# The Fowler function for internal photoemission at finite temperature

## Statement

Light absorbed in the metal of a metal–semiconductor contact excites carriers over a Schottky barrier of height $\Phi=q\phi_B$, where $q$ is the elementary charge. The yield $Y$ is the probability that an absorbed photon of energy $h\nu$ sends a carrier into the semiconductor. Near threshold, at temperature $T$,

$$Y=\frac{(k_BT)^2}{4W\,h\nu}\,f(x),\qquad x=\frac{h\nu-\Phi}{k_BT},\tag{1}$$

with the Fowler function

$$f(x)=\int_0^\infty\frac{u\,du}{1+e^{u-x}}=-\mathrm{Li}_2(-e^x).\tag{2}$$

This function equals $\pi^2/12$ at threshold, approaches $e^x$ far below it and approaches $x^2/2+\pi^2/6$ far above it. Equation (1) holds for $h\nu,\Phi\gg k_BT$ and $|h\nu-\Phi|,\,k_BT\ll W$, under the following premises, which also define the energy $W$.

1. The semiconductor is p-type, and the emitted carriers are holes. The energy $E$ is measured downward from the Fermi level of the metal. A level at $E$ is empty of electrons with the equilibrium probability $n(E)=1/(1+e^{E/k_BT})$.
2. The density of states of the metal and the optical transition probability are independent of energy, and absorption obeys no selection rule on the wave vector. The excited holes move in isotropically distributed directions. Their wave vectors lie along the line of motion and have a fixed length $k_F$.
3. The semiconductor has one isotropic parabolic valence band of hole mass $m_s$, centred on zero wave vector. At the top of the barrier its edge lies at $E=\Phi$. We define $W=\hbar^2k_F^2/(2m_s)$.
4. A hole moving toward the interface reaches it without scattering and makes one attempt. It crosses and is collected if the semiconductor has a state of the same energy and the same wave vector parallel to the interface. All other holes are lost.

## Problem 1. Energy distribution of the excited holes

Show that the hole left by an absorbed photon has the normalised energy distribution

$$g(E)=\frac{n(E-h\nu)-n(E)}{h\nu}.\tag{3}$$

**Solution.** The photon lifts an electron from the level $E$ to the level $E-h\nu$. The first must be filled and the second empty, so by premise 2 the rate is proportional to $[1-n(E)]\,n(E-h\nu)$. Putting the Fermi functions over a common denominator gives

$$[1-n(E)]\,n(E-h\nu)=\frac{n(E-h\nu)-n(E)}{1-e^{-h\nu/k_BT}}.$$

The denominator on the right does not depend on $E$ and cancels on normalisation. For the numerator, define $J(a)=\int_{-\infty}^{\infty}[n(E-a)-n(E)]\,dE$. Then $J(0)=0$ and $J'(a)=n(-\infty)-n(\infty)=1$. Hence $J(h\nu)=h\nu$, which proves (3).

## Problem 2. The escape cone

Let $s=(E-\Phi)/W$. Show that the escape probability vanishes for $s<0$, and that for $0\le s\le1$

$$P=\frac{1-\sqrt{1-s}}{2},\qquad 0\le P-\frac s4\le\frac{s^2}{4}.\tag{4}$$

**Solution.** For $E<\Phi$ the semiconductor has no state at the top of the barrier, so $P=0$. For $E>\Phi$ the hole has kinetic energy $E-\Phi$ there, and its parallel wave number is at most $\sqrt{2m_s(E-\Phi)}/\hbar$.

In the metal the parallel wave number is $k_F\sin\theta$, where $\theta$ is the angle between the motion and the normal pointing into the semiconductor. Premise 4 therefore admits a cone $\theta\le\theta_c$ with $\sin^2\theta_c=s$. Its share of the full solid angle is

$$P=\frac12\int_0^{\theta_c}\sin\theta\,d\theta=\frac{1-\sqrt{1-s}}{2}.$$

This expression satisfies $P(1-P)=s/4$, so $P-s/4=P^2$. Since $1-P\ge1/2$, we have $P\le s/2$, and the bound in (4) follows. For $s\ll1$ the escape probability is thus linear in the excess energy: $P=(E-\Phi)/(4W)$.

## Problem 3. Properties of the Fowler function

Take the integral in (2) as the definition of $f$. Prove the dilogarithm form, the value $f(0)=\pi^2/12$, and the relations

$$f'(x)=\ln(1+e^x),\qquad f(x)+f(-x)=\frac{x^2}{2}+\frac{\pi^2}{6}.\tag{5}$$

Deduce the limits for large $|x|$.

**Solution.** The factor $1/(1+e^{u-x})$ is the derivative of $-\ln(1+e^{x-u})$ with respect to $u$. Integration by parts, followed by the substitutions $t=x-u$ and $z=e^t$, gives

$$f(x)=\int_{-\infty}^{x}\ln(1+e^t)\,dt=\int_0^{e^x}\frac{\ln(1+z)}{z}\,dz.$$

The first form gives $f'$. The second equals $-\mathrm{Li}_2(-e^x)$ by the definition $\mathrm{Li}_2(w)=-\int_0^w\ln(1-t)\,dt/t$. Because $0<\ln(1+z)<z$, it also gives $0<f(x)<e^x$.

For $x\le0$, expanding the logarithm yields

$$f(x)=\sum_{j=1}^{\infty}\frac{(-1)^{j+1}e^{jx}}{j^2},$$

so $f\to e^x$ far below threshold. At $x=0$ the series is $\sum 1/j^2=\pi^2/6$ less twice its even terms, which add up to $\pi^2/24$. Hence $f(0)=\pi^2/12$.

The derivative of $f(x)+f(-x)$ is $\ln(1+e^x)-\ln(1+e^{-x})=x$. Integrating from zero, where the sum is $\pi^2/6$, proves the second relation in (5). For $x>0$, the function therefore falls short of $x^2/2+\pi^2/6$ by $f(-x)<e^{-x}$, and its leading term is $x^2/2$.

## Problem 4. The yield

Derive (1), and give its forms at threshold and far above threshold.

**Solution.** The yield is $Y=\int_\Phi^\infty g(E)P(E)\,dE$. Beyond $E=h\nu$ the distribution $g$ decays exponentially on the scale $k_BT$. The conditions $|h\nu-\Phi|,\,k_BT\ll W$ thus confine the integral to $s\ll1$, where $P=s/4$. With $u=(E-\Phi)/k_BT$ and $b=\Phi/k_BT$,

$$Y=\frac{(k_BT)^2}{4W h\nu}\int_0^\infty\left[\frac{u}{1+e^{u-x}}-\frac{u}{1+e^{u+b}}\right]du=\frac{(k_BT)^2}{4Wh\nu}\,[f(x)-f(-b)].$$

To bound the second term, note that $f$ increases with $x$, while $e^{-x}f(x)=\int_0^\infty u\,du/(e^x+e^u)$ decreases. Therefore $f(x)\ge(\pi^2/12)\,e^{\min(x,0)}$. Together with $f(-b)<e^{-b}$ this gives

$$\frac{f(-b)}{f(x)}<\frac{12}{\pi^2}\exp\left[-\frac{\min(h\nu,\Phi)}{k_BT}\right].\tag{6}$$

For $h\nu,\Phi\gg k_BT$ the second term drops out, and (1) results. Inserting the values from Problem 3,

$$Y=\frac{\pi^2(k_BT)^2}{48\,W\Phi}\quad(x=0),\qquad Y\simeq\frac{(h\nu-\Phi)^2+\pi^2(k_BT)^2/3}{8W h\nu}\quad(x\gg1).\tag{7}$$

As $T\to0$ at fixed $\Phi$ and $W$, the yield vanishes below threshold and becomes $Y_0=(h\nu-\Phi)^2/(8Wh\nu)$ above it.

## Problem 5. Extracting the barrier height

Two yields $Y_1$ and $Y_2$ are read at photon energies $h\nu_1<h\nu_2$. Put $R=Y_2\nu_2/(Y_1\nu_1)$ and $d=(h\nu_2-h\nu_1)/k_BT$.

(a) Show that for $1<R<e^d$ the readings fix $\Phi$ uniquely through

$$\frac{f(x_1+d)}{f(x_1)}=R,\qquad \Phi=h\nu_1-k_BT\,x_1.\tag{8}$$

(b) At $T=0$, a plot of $\sqrt{Yh\nu}$ against $h\nu$ is a straight line that meets the axis at $\Phi$. Show that for $T>0$ a tangent or chord taken above threshold meets the axis below $\Phi$.

**Solution.** (a) The unknown $W$ cancels from the ratio of two values of (1), which leaves (8). With $z=e^x$, the quotient $f'/f''=(1+z)\ln(1+z)/z$ has the positive $z$-derivative $[z-\ln(1+z)]/z^2$, so it increases with $x$. Consequently

$$f(x)=\int_{-\infty}^x\frac{f'(t)}{f''(t)}\,f''(t)\,dt<\frac{f'(x)^2}{f''(x)}.$$

This inequality says that $f'/f$ decreases. The left side of the first equation in (8) therefore falls strictly with $x_1$. Its limits are $e^d$ and $1$, so there is one root.

(b) Define $D=2f-xf'$. By (5),

$$D=\frac{\pi^2}{3}-2f(-x)-x\ln(1+e^{-x}).$$

For $x>0$ the two subtracted terms are smaller than $\pi^2/6$ and $1/e$ respectively, so $D>0$. The plotted quantity is proportional to $\sqrt f$, whose tangent meets the axis at $x-2f/f'=-D/f'<0$. For $x\gg1$, where $D\to\pi^2/3$ and $f'\simeq x$, the intercept in energy is

$$\Phi_{\rm tan}\simeq\Phi-\frac{\pi^2(k_BT)^2}{3(h\nu-\Phi)}.$$

The chord through the two readings meets the axis at

$$\Phi_{\rm ch}=h\nu_1-\frac{h\nu_2-h\nu_1}{\sqrt R-1}.\tag{9}$$

Since $(f/x^2)'=-D/x^3<0$, we have $\sqrt R<x_2/x_1$ with $x_2=x_1+d$. The fraction in (9) then exceeds $h\nu_1-\Phi$, so $\Phi_{\rm ch}<\Phi$.

## Problem 6. A PtSi/p-Si infrared detector at 77 K

Treat a PtSi layer on p-type silicon at 77 K as a model diode obeying premises 1–4. Take as made-up readings $Y_1$ = 1.2 × 10⁻⁵ at 0.23 eV and $Y_2$ = 1.7 × 10⁻⁴ at 0.28 eV. Assume that the silicide absorbs a fraction $A$ = 0.2 of the incident photons at every wavelength. The results are those of this model diode.

The compiled band gap of silicon is 1.12 eV at 300 K (Wing 2021), and it is assumed to serve at the operating temperature. All photon energies used here lie below it, and absorption in the silicon is left out.

Find the barrier height, the cutoff wavelength $\lambda_c=hc/\Phi$ and the error of the straight-line extrapolation. Then tabulate the yield and the responsivity near threshold.

**Solution.** Here $k_BT$ = 6.64 meV, $d$ = 7.54 and $R$ = 17.2, which lies between $1$ and $e^d$. Solving (8) numerically gives $x_1$ = 1.42. The barrier height is therefore $\phi_B$ = 0.2206 V, and $\lambda_c$ = 5.62 µm. Equation (1), applied to the second reading, then gives $W$ = 9.65 eV.

The fitted values meet the conditions of (1). At both readings the bound (6) is 4.4 × 10⁻¹⁵. At the second reading $(h\nu_2-\Phi)/W$ = 0.0062, and integrating with the full cone probability (4) in place of $s/4$ raises the yield by 0.11 percent.

The chord (9) gives $\Phi_{\rm ch}$ = 0.2141 eV. This is 6.5 meV below the barrier and would place the cutoff at 5.79 µm.

The photon energy $h\nu$ runs through threshold in the plot of $\sqrt{Yh\nu}$, with the fitted $\Phi$ = 0.2206 eV and $W$ = 9.65 eV held fixed. At 77 K, equation (1) gives a curve that has a thermal tail below $\Phi$ and approaches the straight $T=0$ line from above at higher energies. The first reading lies farther above that line than the second, so the chord through them is less steep and meets the axis at $\Phi_{\rm ch}$, below the barrier.

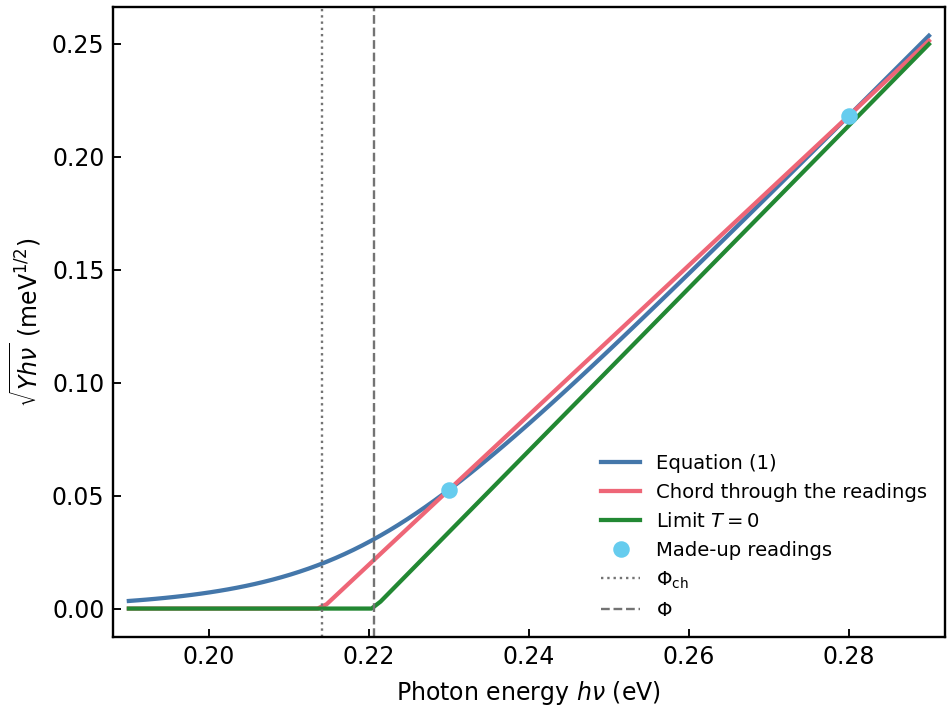

The responsivity is the photocurrent per incident optical power. Each incident photon carries the energy $h\nu$ and delivers the mean charge $qAY$, so $\mathcal R=qAY/h\nu$. With the fitted $\Phi$ and $W$, equation (1) gives:

| $x$ | $h\nu$ (eV) | Wavelength (µm) | $f(x)$ | $Y$ | $\mathcal R$ (A/W) |
|---|---|---|---|---|---|
| −3 | 0.201 | 6.18 | 0.0492 | 2.80 × 10⁻⁷ | 2.79 × 10⁻⁷ |
| 0 | 0.221 | 5.62 | 0.822 | 4.25 × 10⁻⁶ | 3.86 × 10⁻⁶ |
| 3 | 0.241 | 5.16 | 6.10 | 2.89 × 10⁻⁵ | 2.41 × 10⁻⁵ |
| 10 | 0.287 | 4.32 | 51.6 | 2.05 × 10⁻⁴ | 1.43 × 10⁻⁴ |

Above threshold $Y/Y_0=2f(x)/x^2$. The yield at 77 K thus exceeds its zero-temperature value by 35 percent at $x=3$ and by 3.3 percent at $x=10$. Beyond the cutoff, where $Y_0$ vanishes, the diode still responds: at 6.18 µm its yield is 6.6 percent of the threshold value.